Sidewall ion flux below a collisionless sheath: a model with two pairs of beams

A plasma half-cycle sends ions down a trench, and the sidewalls receive those ions whose lateral motion carries them across the opening. The flux on the wall follows from the spread of ion directions. One pair of oblique beams contains the geometry of the problem, and two pairs also carry the correct transverse temperature. Both models have closed solutions, and a continuous mixture of pairs gives the wall flux for a thermal spread.

Premises and conventions

The trench has vertical walls at x = 0 and x = w and extends without end along y. Depth z is measured downward from the mouth. Above the wafer lies a planar, static, collisionless sheath with voltage V. Its field is vertical, so an ion keeps its lateral velocity while it crosses the sheath. The small vertical energy at the sheath edge is set to zero in the model, and each singly charged ion arrives with vertical kinetic energy E = eV, where e is the elementary charge.

Inside the trench there is no field and there are no collisions. Each ion flies straight and is absorbed where it first lands. The width w is held fixed during the exposure. The flux G counts ions per unit time and unit horizontal area, and it is uniform over the mouth. The wall flux J(z) counts ions per unit time and unit area of one vertical wall.

The direction of an ion in the x–z plane is given by its slope s = vₓ/v_z. Motion along y changes neither x nor z at impact, so it drops out of J.

One pair of beams

Let half of the ions have slope +s and half have slope −s, with s > 0. An ion of the first beam that enters at x₀ reaches the wall x = w at depth

z = (w − x₀)/s.

A strip of the mouth of width dx₀ carries the flux (G/2) dx₀ per unit length along y. These ions land on a strip of wall of height dz = dx₀/s. The wall flux is therefore

J(z) = Gs/2 for 0 < z < w/s,
J(z) = 0 for z > w/s.

The wall x = 0 receives the same flux from the other beam. A steeper lateral slope gives a larger flux over a shorter depth, and the product of the two is fixed:

(Gs/2)(w/s) = Gw/2.

Each wall of a sufficiently deep trench thus collects half of the ions that enter, whatever the slope.

From pairs to a thermal spread

Any distribution of slopes f(s) that is even in s is a mixture of such pairs. The pair with slopes ±s has weight 2f(s) ds, with s > 0. At depth z it contributes if s < w/z. Adding the contributions gives

J(z) = ∫₀^(w/z) (Gs/2) 2f(s) ds = G ∫₀^(w/z) s f(s) ds.

Now let the ions have transverse temperature Tᵢ. Their lateral velocity vₓ is Gaussian with mean zero and variance kTᵢ/M, where M is the ion mass and k is Boltzmann's constant. The vertical velocity has the single value v_z = √(2E/M). The slope is then Gaussian with standard deviation

σ = √(kTᵢ/M) / √(2E/M) = √(kTᵢ/(2E)).

The ion mass cancels. Since all ions share one vertical velocity, the distribution of slopes is the same whether ions are counted by density or by flux through the mouth. With

f(s) = exp(−s²/(2σ²)) / (σ√(2π)),

the integrand s f(s) is the derivative of −σ² f(s), and the integral gives

J(z) = J₀ [1 − exp(−w²/(2σ²z²))], J₀ = Gσ/√(2π).

This is the general statement for a thermal spread under the premises above. J₀ is the limit of the flux at the mouth, z → 0.

Matching one pair to the thermal result

A single pair has one free parameter. The flux at the mouth is matched if Gs₁/2 = J₀, which gives

s₁ = σ√(2/π).

This is the mean of |s| in the Gaussian distribution. The pair illuminates the wall down to

L₁ = w/s₁ = (w/σ)√(π/2).

The flux at the mouth and the total collected by a wall of unlimited depth then agree with the thermal result. The mean square slope does not agree: it is s₁² = (2/π)σ² instead of σ². One pair cannot reproduce both the flux at the mouth and the transverse temperature.

Two pairs of beams

Take two pairs of equal weight, with slopes ±a and ±b and 0 < a < b. Each of the four beams carries G/4. The two requirements are

(a + b)/2 = σ√(2/π), (a² + b²)/2 = σ².

The first fixes the midpoint of a and b. The second fixes their squared half-distance, σ² − (2/π)σ². Hence

a = σ[√(2/π) − √(1 − 2/π)],
b = σ[√(2/π) + √(1 − 2/π)].

The slope a is positive because 2/π > 1 − 2/π. Two is thus the smallest number of pairs that meets both requirements. The wall flux is a staircase:

J(z) = G(a + b)/4 = J₀ for 0 < z < w/b,
J(z) = Ga/4 for w/b < z < w/a,
J(z) = 0 for z > w/a.

Its integral over depth is the sum of the two pair contributions, each Gw/4, and equals Gw/2. The model therefore reproduces three quantities of the thermal case: the transverse temperature, the flux at the mouth and the total number of ions collected by a deep wall.

Numbers for an argon plasma step

Consider argon ions during the plasma step of a TiN deposition cycle, with V = 30 V and a trench of width w = 100 nm. The transverse temperature is assumed to be 600 K, and the ion flux on the flat wafer is assumed to be 10¹⁵ cm⁻² s⁻¹. The results belong to this model trench; no material property of TiN enters them.

The spread of slopes is σ = 0.0294. The flux at the mouth is J₀ = 1.17 × 10¹³ cm⁻² s⁻¹, which is 1.17 percent of G. The single matched pair has slope s₁ = 0.0234 and reaches the depth L₁ = 4269 nm. The two pairs have a = 0.00573 and b = 0.0411. The steps of their staircase lie at w/b = 2432 nm and w/a = 1.746 × 10⁴ nm.

The wall flux in units of J₀ compares as follows.

Depth (nm) | One pair | Two pairs | Thermal spread
1000 | 1 | 1 | 0.997
2000 | 1 | 1 | 0.766
4000 | 1 | 0.122 | 0.304
8000 | 0 | 0.122 | 0.0867

Comparison in scaled form

With the scaled depth ζ = z/L₁, the relation w/(σz) = √(2/π)/ζ turns the thermal result into

J/J₀ = 1 − exp(−1/(πζ²)).

No parameter remains. Ion flux, voltage, temperature and width set the scales J₀ and L₁, while the shape of the profile is fixed. The single pair gives a step of height 1 that ends at ζ = 1. The area under both profiles is 1, since each wall collects Gw/2 = J₀L₁.

The thermal flux falls to half of J₀ at ζ = 1/√(π ln 2), which is a depth of 2893 nm in the model trench. For ζ → ∞ the exponential can be expanded, and J/J₀ approaches 1/(πζ²). In the original variables this is

J(z) → G w² / (2√(2π) σz²).

This tail comes from ions with slopes between 0 and w/z, an interval that shrinks with depth. A finite set of pairs with nonzero slopes has a smallest slope, so its wall flux ends at a finite depth.

The share of wall-bound ions that land below L₁ measures the difference between the profiles. It is zero for one pair. For two pairs the lower step gives

(Ga/4)(w/a − L₁)/(Gw/2) = ½(1 − a/s₁) = ½√(π/2 − 1) = 0.378.

For the thermal spread, the equal areas make the share below ζ = 1 equal to the area missing above it:

∫₀¹ exp(−1/(πζ²)) dζ = exp(−1/π) − erfc(1/√π) = 0.302.

The two-pair model sends more ions below L₁ than the thermal spread does, and the one-pair model sends fewer.

The wall fluxes of the one-pair and two-pair models are compared with that of the thermal spread, as J/J₀ against the scaled depth ζ; no parameter has to be held fixed. The single pair stops at ζ = 1, while the staircase of two pairs drops at ζ = 0.570 and ends at ζ = 4.09. The thermal curve falls smoothly, lies below the lower step over most of that step's length, and continues beyond its end.

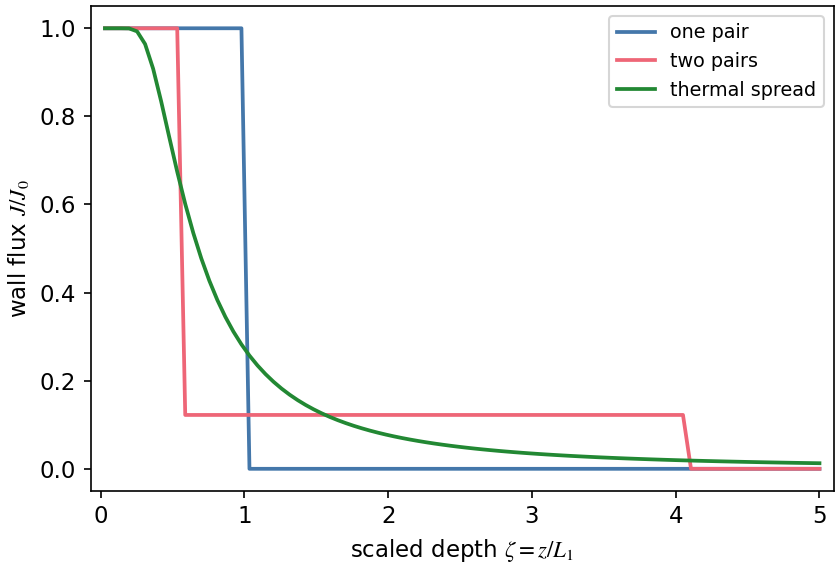

What reaches the floor

Ions that miss both walls of a trench of depth H land on its floor. Let h = H/L₁. The two walls together remove the fraction ∫₀ʰ (J/J₀) dζ of the incoming ions, because 2J₀L₁ = Gw. For one pair and h ≤ 1, the fraction that reaches the floor is

F = 1 − h.

The two-pair model gives the same fraction as long as H ≤ w/b. For the thermal spread,

F = 1 − h + h exp(−1/(πh²)) − erfc(1/(h√π)).

The last two terms together equal ∫₀ʰ exp(−1/(πζ²)) dζ, which is positive. For h ≤ 1 the thermal floor therefore receives more ions than the floor of the one-pair model. At H = 2000 nm the pair models give F = 0.532, and the thermal spread gives F = 0.553.

Voltage and impact energy

Since σ varies as V^(−1/2), a fourfold voltage at fixed G and Tᵢ halves J₀ and doubles L₁. The wall near the mouth receives fewer ions, and the illuminated region extends deeper. The total Gw/2 collected by a wall of unlimited depth stays the same.

The energy of motion normal to the wall is Mvₓ²/2 = s²E. Ions strike the wall at a rate proportional to s, so the mean of s² over the impacts near the mouth is

∫₀^∞ s³ f(s) ds / ∫₀^∞ s f(s) ds = 2σ².

The mean normal energy there is thus 2σ²E = kTᵢ, or 0.0517 eV in the model trench. It does not depend on V. Near the mouth, the sheath voltage sets the energy of motion down the wall, and the transverse temperature sets the energy of motion into it.